# Is long-wavelength light a poor probe of strain?

A strain pulse travels into a transparent model solid. Probe light reflected by the pulse interferes with light reflected by the surface, so the reflectance $R$ oscillates about its unstrained value $R_0$ as the pulse goes deeper. Jonas and Mira are looking at the calculated size of this oscillation for three pulses with equal peak strain but different width parameter $\sigma$. The refractive index $n$ is 2.

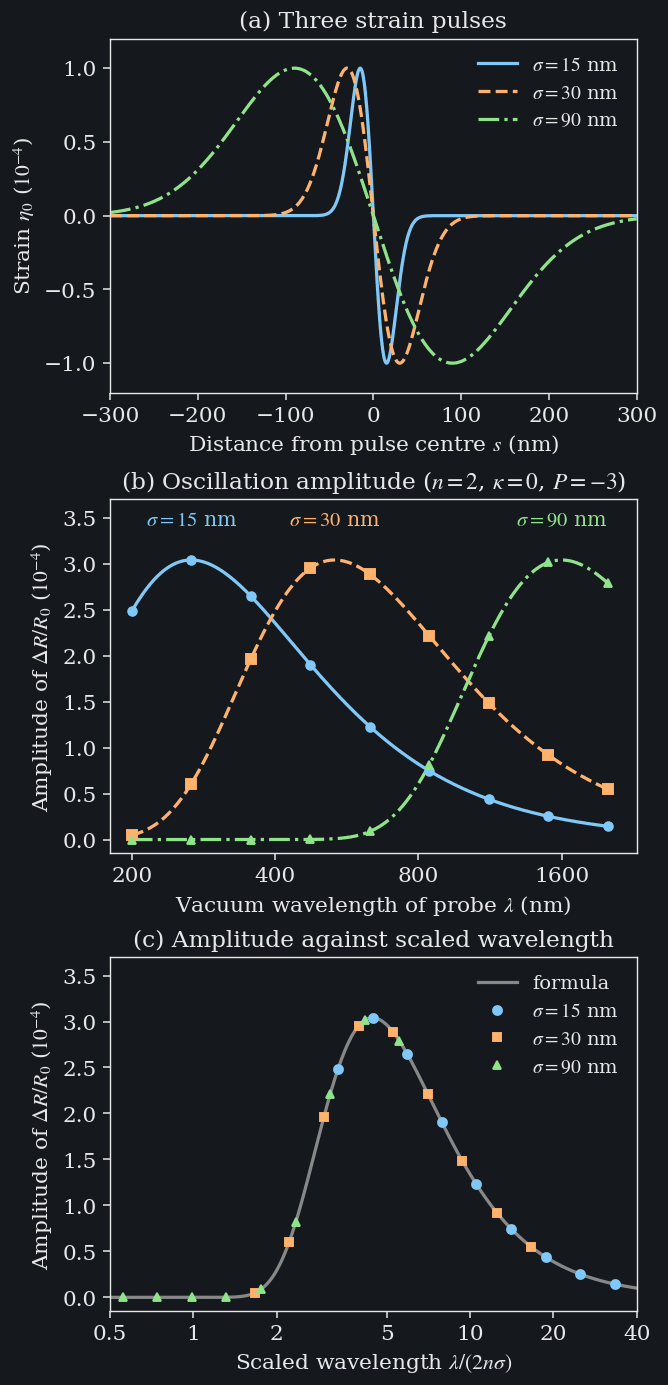

**Jonas:** Long wavelengths are bad at detecting strain. Follow the blue curve in (b): beyond its peak it sinks almost to nothing.

**Mira:** I don't think the wavelength alone decides it. Go to 1600 nm. Blue is nearly gone, but green is at its maximum.

**Jonas:** Green is six times wider than blue. More strained material makes up for the poor light.

**Mira:** Then the extra material should help at 400 nm too. Green lies on the zero line there, while orange, with a third of the width, gives about 2.5.

**Jonas:** So a wide pulse can be invisible. Where does its signal go?

**Mira:** It cancels. Light makes a round trip to each slice of the pulse, so the phase of its reflection repeats every $\lambda/(2n)$ in depth. At 400 nm that is 100 nm. Each green lobe in (a) is smooth and wider than that, so its slices cancel one another.

**Jonas:** And blue at long wavelengths?

**Mira:** There the whole pulse fits into a small part of one repeat. Expansion and compression reflect with opposite signs but nearly equal phase, so the two lobes cancel each other. In between, they cooperate. Try orange: its peak in (b) is near 530 nm.

**Jonas:** Half a repeat is then $530/(2\times2\times2)\approx66$ nm. In (a), the orange extremes are 60 nm apart. Close: the opposite strains sit about half a repeat apart, so their reflections add. But was I wrong that longer waves scatter less?

**Mira:** No. For fixed $n$ and a fixed optical response to strain, the field from a thin slice goes as $1/\lambda$. That explains the equal peak heights. From blue to green, the width grows sixfold, and so does the best wavelength. Six times the material, one sixth of the field from each nanometre.

**Jonas:** So only the ratio of wavelength to width matters, and that's why all the points in (c) fall on one curve.

**Mira:** Yes, in this model, where the index and the strain response are the same at every wavelength. In a real solid both vary, and the points need not fall together.

**Jonas:** Then if I probe at 400 nm and see no oscillation, I can't conclude that there is no strain.

**Mira:** Right. You may have the green pulse. Try 1600 nm before you call the sample quiet.